# Steady-state toughness with a plastic metal layer: limits and scaling

## 1. Energy balance

Premises:

- A crack runs along $x$ on an interface beside a metal layer $0<y<h$. Separating unit area costs $\Gamma_0$.
- Growth is quasi-static, isothermal and steady. The fields translate with the front and are independent of $x$ far ahead and far behind.
- Strains are small and the metal is rate-independent. Everything outside the layer is elastic or rigid.
- $G$ is the work of the loads plus the elastic energy given up outside the layer, per unit new crack area.

An advance $da$ replaces a slice of length $da$ far ahead by a slice far behind. The layer therefore absorbs the stress work of one slice over its whole history:

$$G=\Gamma_0+\int_0^h dy\int\sigma_{ij}\,d\varepsilon_{ij}.$$

Split the strain into plastic and elastic parts. The first gives the plastic work density $w_p=\int\sigma_{ij}\,d\varepsilon^p_{ij}$, including any energy stored by hardening. The second gives $w_r$, the elastic energy density in the far wake minus its initial value. The steady-state toughness is

$$G=\Gamma_0+\int_0^h (w_p+w_r)\,dy. \tag{1}$$

The term $w_r$ can be negative. A layer of Young's modulus $E$ that unloads elastically from a uniform uniaxial stress $\sigma_0$ to zero has $w_p=0$ and $w_r=-\sigma_0^2/2E$. Then (1) is met with $G=0$ at the thickness $h_0=2E\Gamma_0/\sigma_0^2$.

## 2. Model: a film peeled from a rigid substrate

Equation (1) needs a strain history. Premises that supply one:

- The film is initially stress-free. A force $P$ per unit width pulls it at a fixed angle $0<\theta\le\pi$.
- Plane sections stay plane and normal to an inextensible midplane. Each fibre is in uniaxial stress, and the axial force is left out of the fibre law.
- The fibre law is bilinear with kinematic hardening: modulus $E$, yield stress $\sigma_y$, tangent modulus $\eta E$, with $0\le\eta<1$.
- The separation zone has zero length. At this root the slope is zero and the curvature rises monotonically from $0$ to $\kappa_B$.
- Along the free arm the curvature falls monotonically to zero. The far arm is straight and does not rotate.

Per unit advance the grip moves $1-\cos\theta$ along the force, so

$$G=P(1-\cos\theta).$$

## 3. Dimensional analysis

The seven quantities $G,\Gamma_0,h,E,\sigma_y,\eta,\theta$ contain two independent dimensions, stress and length. They form five groups:

$$\Phi=\frac{G}{\Gamma_0},\qquad \lambda=\frac{h_c}{h},\qquad \eta,\qquad \varepsilon_y=\frac{\sigma_y}{E},\qquad \theta,$$

with the material length

$$h_c=\frac{6E\Gamma_0}{\sigma_y^2}.$$

The factor 6 will put first yield at $\lambda=1$. Further scales are the energy density $w_y=\sigma_y^2/2E$, the yield curvature $\kappa_y=2\varepsilon_y/h$ and the yield moment per unit width $M_y=\sigma_yh^2/6$. They obey $M_y\kappa_y=2w_yh/3$ and $\Gamma_0=\lambda w_yh/3$. The root curvature enters as $k=\kappa_B/\kappa_y$.

## 4. Solution

### One fibre

A fibre at height $y$ is strained to the magnitude $e\varepsilon_y$, with $e=k\,|2y/h-1|$, and returned to zero strain. For $e\le1$ it stays elastic and $w_p=w_r=0$.

For $e>1$, count stress positive in the sense of first loading. The peak stress is $\sigma_y[1+\eta(e-1)]$. Unloading is elastic over a stress drop $2\sigma_y$, so reverse yield needs $e>2$. On both plastic branches $d\varepsilon^p=(1-\eta)\,d\varepsilon$. Integration gives:

| | $1<e\le2$ | $e\ge2$ |
|---|---|---|
| final stress$/\sigma_y$ | $-(1-\eta)(e-1)$ | $-(1-\eta)$ |
| $w_p/w_y$ | $(1-\eta)(e-1)[2+\eta(e-1)]$ | $(1-\eta)(4e-6+\eta)$ |
| $w_r/w_y$ | $(1-\eta)^2(e-1)^2$ | $(1-\eta)^2$ |
| $(w_p+w_r)/w_y$ | $(1-\eta)(e^2-1)$ | $(1-\eta)(4e-5)$ |

### Through the thickness

In (1), $\int_0^h dy$ becomes $(h/k)\int_0^k de$. For $k\le1$, $\Phi=1$. Otherwise

$$\Phi-1=\frac{1-\eta}{\lambda}\times\begin{cases}(k-1)^2(k+2)/k, & 1\le k\le2,\\ 6k-15+10/k, & k\ge2.\end{cases} \tag{2}$$

### Root condition

Integrating the fibre stresses on first loading gives $M=M_y\,m(j)$ at $\kappa=j\kappa_y$, with $m=j$ for $j\le1$ and

$$m(j)=\eta j+(1-\eta)\left(\frac32-\frac{1}{2j^2}\right),\qquad j\ge1.$$

In an advance $da$ the root section turns by $\kappa_B\,da$, and its displacement is of second order in $da$. The root moment $M_B$ does work $M_B\kappa_B\,da$. The newly freed element absorbs $da\int M\,d\kappa$ and the interface takes the rest:

$$\Gamma_0=M_B\kappa_B-\int_0^{\kappa_B}M\,d\kappa=\int_0^{M_B}\kappa\,dM.$$

Thus $\lambda=2\int_0^k j\,m'(j)\,dj$. This is $\lambda=k^2$ for $k\le1$, and

$$\lambda=\eta k^2+(1-\eta)\left(3-\frac2k\right),\qquad k\ge1. \tag{3}$$

The right side increases with $k$. Equations (2) and (3) give $\Phi(\lambda,\eta)$ in parametric form; $\varepsilon_y$ and $\theta$ have dropped out.

### Check by equilibrium

Let $s$ be arc length from the root and $\varphi$ the slope angle. Then $d\varphi/ds=\kappa$ and $dM/ds=-P\sin(\theta-\varphi)$. Integration over the arm gives

$$P(1-\cos\theta)=\int_{M_\infty}^{M_B}\kappa\,dM$$

along the unloading curve, where $M_\infty$ is the moment in the straight arm. With kinematic hardening the moment has dropped by $2M_y\,m(j)$ at $\kappa=(k-2j)\kappa_y$. Hence

$$\lambda\Phi=4\int_0^{k/2}(k-2j)\,m'(j)\,dj=\begin{cases}k^2, & k\le2,\\ \eta k^2+(1-\eta)(6k-12+8/k), & k\ge2.\end{cases} \tag{4}$$

This agrees with (2) and (3), and it was found without (1).

## 5. Thickness

### Thick film

For $h\ge h_c$ no fibre yields and $G=\Gamma_0$. Just below $h_c$ put $u=\lambda-1$. Inverting (3) gives $k-1=u/2+(2-3\eta)u^2/8+O(u^3)$, and (2) becomes

$$\Phi-1=\frac34(1-\eta)\,u^2\left[1-\left(\frac13+\frac{3\eta}{2}\right)u+O(u^2)\right]. \tag{5}$$

The onset is quadratic because the yielded depth and the work density in it are each proportional to $u$.

Reverse yield begins at $k=2$, where $\lambda=2(1+\eta)$ and $\Phi=2/(1+\eta)$.

### Thin film

Let $\lambda\to\infty$ at fixed $\eta>0$. From (3),

$$k=\sqrt{\frac{\lambda}{\eta}}\left[1-\frac{3(1-\eta)}{2\lambda}+O(\lambda^{-3/2})\right].$$

Insert this in (2):

$$\Phi-1=(1-\eta)\left[\frac{6}{\sqrt{\eta\lambda}}-\frac{15}{\lambda}+\frac{19\eta-9}{\eta^{1/2}\lambda^{3/2}}+O(\lambda^{-2})\right]. \tag{6}$$

In dimensional form the leading term is

$$G-\Gamma_0\simeq(1-\eta)\,\sigma_y\sqrt{\frac{6\Gamma_0h}{\eta E}}.$$

So $G\to\Gamma_0$ again. In units of $w_yh$, the work delivered to the interface grows as $k^2$, while the work left in the wake grows as $k$.

### The maximum between them

Take $\eta>0$. For $1<k\le2$, $1/\Phi=\eta+(1-\eta)(3k-2)/k^3$ falls with $k$. For $k\ge2$ write $\rho=\eta/(1-\eta)$:

$$\Phi-1=\frac{6k^2-15k+10}{\rho k^3+3k-2}.$$

The derivative has the sign of $-c(k)$, where

$$c(k)=\rho k(k^2-5k+5)-3k+4. \tag{7}$$

Since $c(0)>0$ and $c(2)<0$, this cubic has one negative root, one between 0 and 2, and one root $k_*>2$. Therefore $\Phi$ has a single maximum, at $h_*=h_c/\lambda_*$ with $\lambda_*=\lambda(k_*)$.

### Share of the wake's elastic energy

Integrating $w_r$ by itself gives its share $f_r$ of $G-\Gamma_0$:

$$f_r=(1-\eta)\times\begin{cases}\dfrac{k-1}{k+2}, & 1<k\le2,\\ \dfrac{3k-5}{6k^2-15k+10}, & k\ge2.\end{cases}$$

It starts as $(1-\eta)u/6$, equals $(1-\eta)/4$ at $k=2$, and decays as $(1-\eta)/2k$. The decay follows from the saturation of the final stress at $(1-\eta)\sigma_y$ in magnitude.

## 6. Hardening

### No hardening

At $\eta=0$, (3) gives $k=2/(3-\lambda)$, and

$$\Phi=\begin{cases}\dfrac{4}{\lambda(3-\lambda)^2}, & 1\le\lambda\le2,\\ \dfrac{12}{\lambda(3-\lambda)}-4, & 2\le\lambda<3.\end{cases}$$

Near $\lambda=3$, $\Phi=4/(3-\lambda)-8/3+O(3-\lambda)$. The root can deliver at most $w_yh$ to the interface, so the model has no steady state for $h\le h_c/3$.

### Weak hardening

For small $\eta$ and large $k$, (3) reads $\lambda-3\simeq\eta k^2-2/k$. The two terms balance at $k\sim\eta^{-1/3}$, so the divergence is rounded over a window $|\lambda-3|\sim\eta^{1/3}$. At $\lambda=3$, $\Phi\simeq2(2/\eta)^{1/3}$.

At fixed $\lambda>3$ the term $\eta k^2$ dominates as $\eta\to0$:

$$\Phi\simeq\frac{6}{\lambda}\sqrt{\frac{\lambda-3}{\eta}}. \tag{8}$$

This diverges, whereas (6) tends to $\Phi=1$. The limits $\eta\to0$ and $h\to0$ do not commute.

To locate the maximum, put $\delta=\sqrt{\rho/3}$ and $k=\xi/\delta$:

$$\Phi=\frac{2\xi}{\delta(1+\xi^2)}+1-\frac{5}{1+\xi^2}+\frac{4}{3(1+\xi^2)^2}+O(\delta).$$

The first term peaks at $\xi=1$ with second derivative $-1/\delta$. The terms of order one have slope $11/6$ there, which moves the peak to $\xi=1+11\delta/6$. Hence

$$\lambda_*=6+9\delta+O(\delta^2),\qquad \Phi_{\max}=\frac1\delta-\frac76+O(\delta). \tag{9}$$

To leading order, $h_*=E\Gamma_0/\sigma_y^2$ and $\Phi_{\max}=\sqrt{3/\eta}$.

### Strong hardening

As $\eta\to1$, (3) gives $k\to\sqrt\lambda$, and (7) gives $k_*\to(5+\sqrt5)/2$. Then

$$\Phi_{\max}=1+\frac{5+\sqrt5}{10}\,(1-\eta)+O\big((1-\eta)^2\big).$$

The elastic result $G=\Gamma_0$ is recovered linearly in $1-\eta$.

## 7. Yield stress, adhesion and angle

**Yield stress.** At fixed $E$, $\Gamma_0$ and $\eta>0$, $\Phi$ depends on $\sigma_y$ and $h$ through $\sigma_y^2h$. For small $\sigma_y$, (6) gives $G-\Gamma_0\propto\sigma_y$. For $\sigma_y\ge\sqrt{6E\Gamma_0/h}$ the film is elastic.

Raising the yield stress from $\sigma_1$ to $\sigma_2$ multiplies every crossover thickness by $(\sigma_1/\sigma_2)^2$ and leaves $\Phi_{\max}$ unchanged. Between the two maxima one curve $\Phi(h)$ falls and the other rises, so they cross once, at $h_\times$. Below $h_\times$ the harder film is tougher. Above it the softer film is tougher, until both are elastic.

For $\eta\to0$, equating (8) for the two films gives $1/\lambda_1+1/\lambda_2=1/3$, that is

$$h_\times\simeq\frac{2E\Gamma_0}{\sigma_1^2+\sigma_2^2}. \tag{10}$$

**Adhesion.** Here $\lambda\propto\Gamma_0$. For $\Gamma_0\le\sigma_y^2h/6E$, $G=\Gamma_0$. For large $\Gamma_0$ and $\eta>0$, $G-\Gamma_0\propto\Gamma_0^{1/2}$. Both (3) and (4) increase with $k$, so a given $G$ determines one $\Gamma_0$.

**Angle.** $G$ is independent of $\theta$, and the force follows from $P=G/(1-\cos\theta)$:

$$P\simeq\frac{2G}{\theta^2}\left(1+\frac{\theta^2}{12}\right)\quad(\theta\to0),\qquad P\simeq\frac G2\left[1+\frac{(\pi-\theta)^2}{4}\right]\quad(\theta\to\pi).$$

**Range.** The premises of small strain and of bending without axial stress require

$$k\varepsilon_y\ll1,\qquad \frac{P}{\sigma_yh}=\frac{\lambda\Phi\,\varepsilon_y}{6(1-\cos\theta)}\ll1.$$

The limits of large $\lambda$, small $\eta$ and small $\theta$ are to be taken inside these bounds. In the thin limit the first bound reads $h\gg6\Gamma_0/\eta E$.

## 8. Numbers: a model Cu film, warm and cryogenic

The compiled room-temperature constants of Cu, listed by Blaschke, are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Take an untextured film, with bulk modulus $B=(C_{11}+2C_{12})/3$ and shear modulus $\mu$ equal to the mean of the Voigt and Reuss values

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Then $E=9B\mu/(3B+\mu)$ = 128 GPa.

Assumed model parameters:

- $\Gamma_0$ = 2 J/m² and $\eta$ = 0.05.
- $\sigma_y$ = 200 MPa in the warm state, raised to 400 MPa in the cold (cryogenic) state.
- $E$, $\Gamma_0$ and $\eta$ are the same in both states, and the film is stress-free before peeling in each.

All results below are those of this model.

| Crossover | Warm (µm) | Cold (µm) |
|---|---|---|
| first yield, $h_c$ | 38.3 | 9.58 |
| reverse yield, $h_c/[2(1+\eta)]$ | 18.2 | 4.56 |
| divergence for $\eta=0$, $h_c/3$ | 12.8 | 3.19 |
| maximum, $h_*$ | 5.28 | 1.32 |

The root of (7) gives $\lambda_*$ = 7.25 and $\Phi_{\max}$ = 6.71, so the peak toughness is 13.4 J/m² in both states. The two-term forms (9) give 7.19 and 6.38.

The thickness $h$ is varied in the plot of $G$ from (2) and (3), at fixed $\Gamma_0$ = 2 J/m² and $\eta$ = 0.05, for the warm film ($\sigma_y$ = 200 MPa) and the cold film (400 MPa). Cooling moves the maximum from 5.28 µm to 1.32 µm without changing its height, so the cold film is the tougher one only below the crossing at $h_\times$ = 2.27 µm. At the right edge the cold film approaches first yield and its toughness falls to $\Gamma_0$, while the warm film is still far above that value.

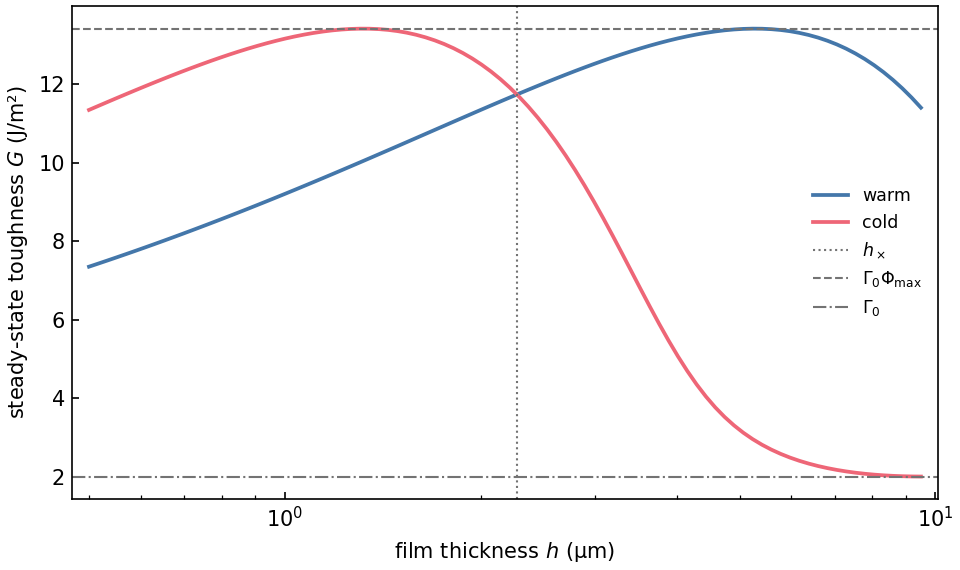

Solving (2) and (3):

| $h$ (µm) | $\lambda$, warm | $G$, warm (J/m²) | $\lambda$, cold | $G$, cold (J/m²) | $f_r$, cold |
|---|---|---|---|---|---|
| 1 | 38.3 | 9.21 | 9.58 | 13.2 | 0.043 |
| 2 | 19.2 | 11.3 | 4.79 | 12.5 | 0.081 |
| 4 | 9.58 | 13.2 | 2.39 | 5.12 | 0.24 |
| 8 | 4.79 | 12.5 | 1.20 | 2.05 | 0.033 |
| 16 | 2.39 | 5.12 | 0.599 | 2 | elastic |

Over the table the largest peak strain $k\varepsilon_y$ is 0.042. At $\theta=\pi/2$ the largest $P/\sigma_yh$ is 0.046.

- Onset: for the cold film of 8 µm, (5) gives $\Phi-1$ = 0.0255, against 0.0261 from the full solution.
- Thin limit: for the warm film of 1 µm, (6) gives $\Phi-1$ = 3.602, against 3.604.
- The warm and cold curves cross at $h_\times$ = 2.27 µm; the leading-order form (10) gives 2.55 µm.
- Cooling raises $G$ by a factor 1.43 at 1 µm and lowers it by a factor 6.10 at 8 µm.

For a film that instead starts with a stress $|\sigma_0|\le\sigma_y$ and unloads elastically, Section 1 gives $h_0\ge h_c/3$. The raised yield stress lowers this least thickness for debonding without load from 12.8 µm to 3.19 µm.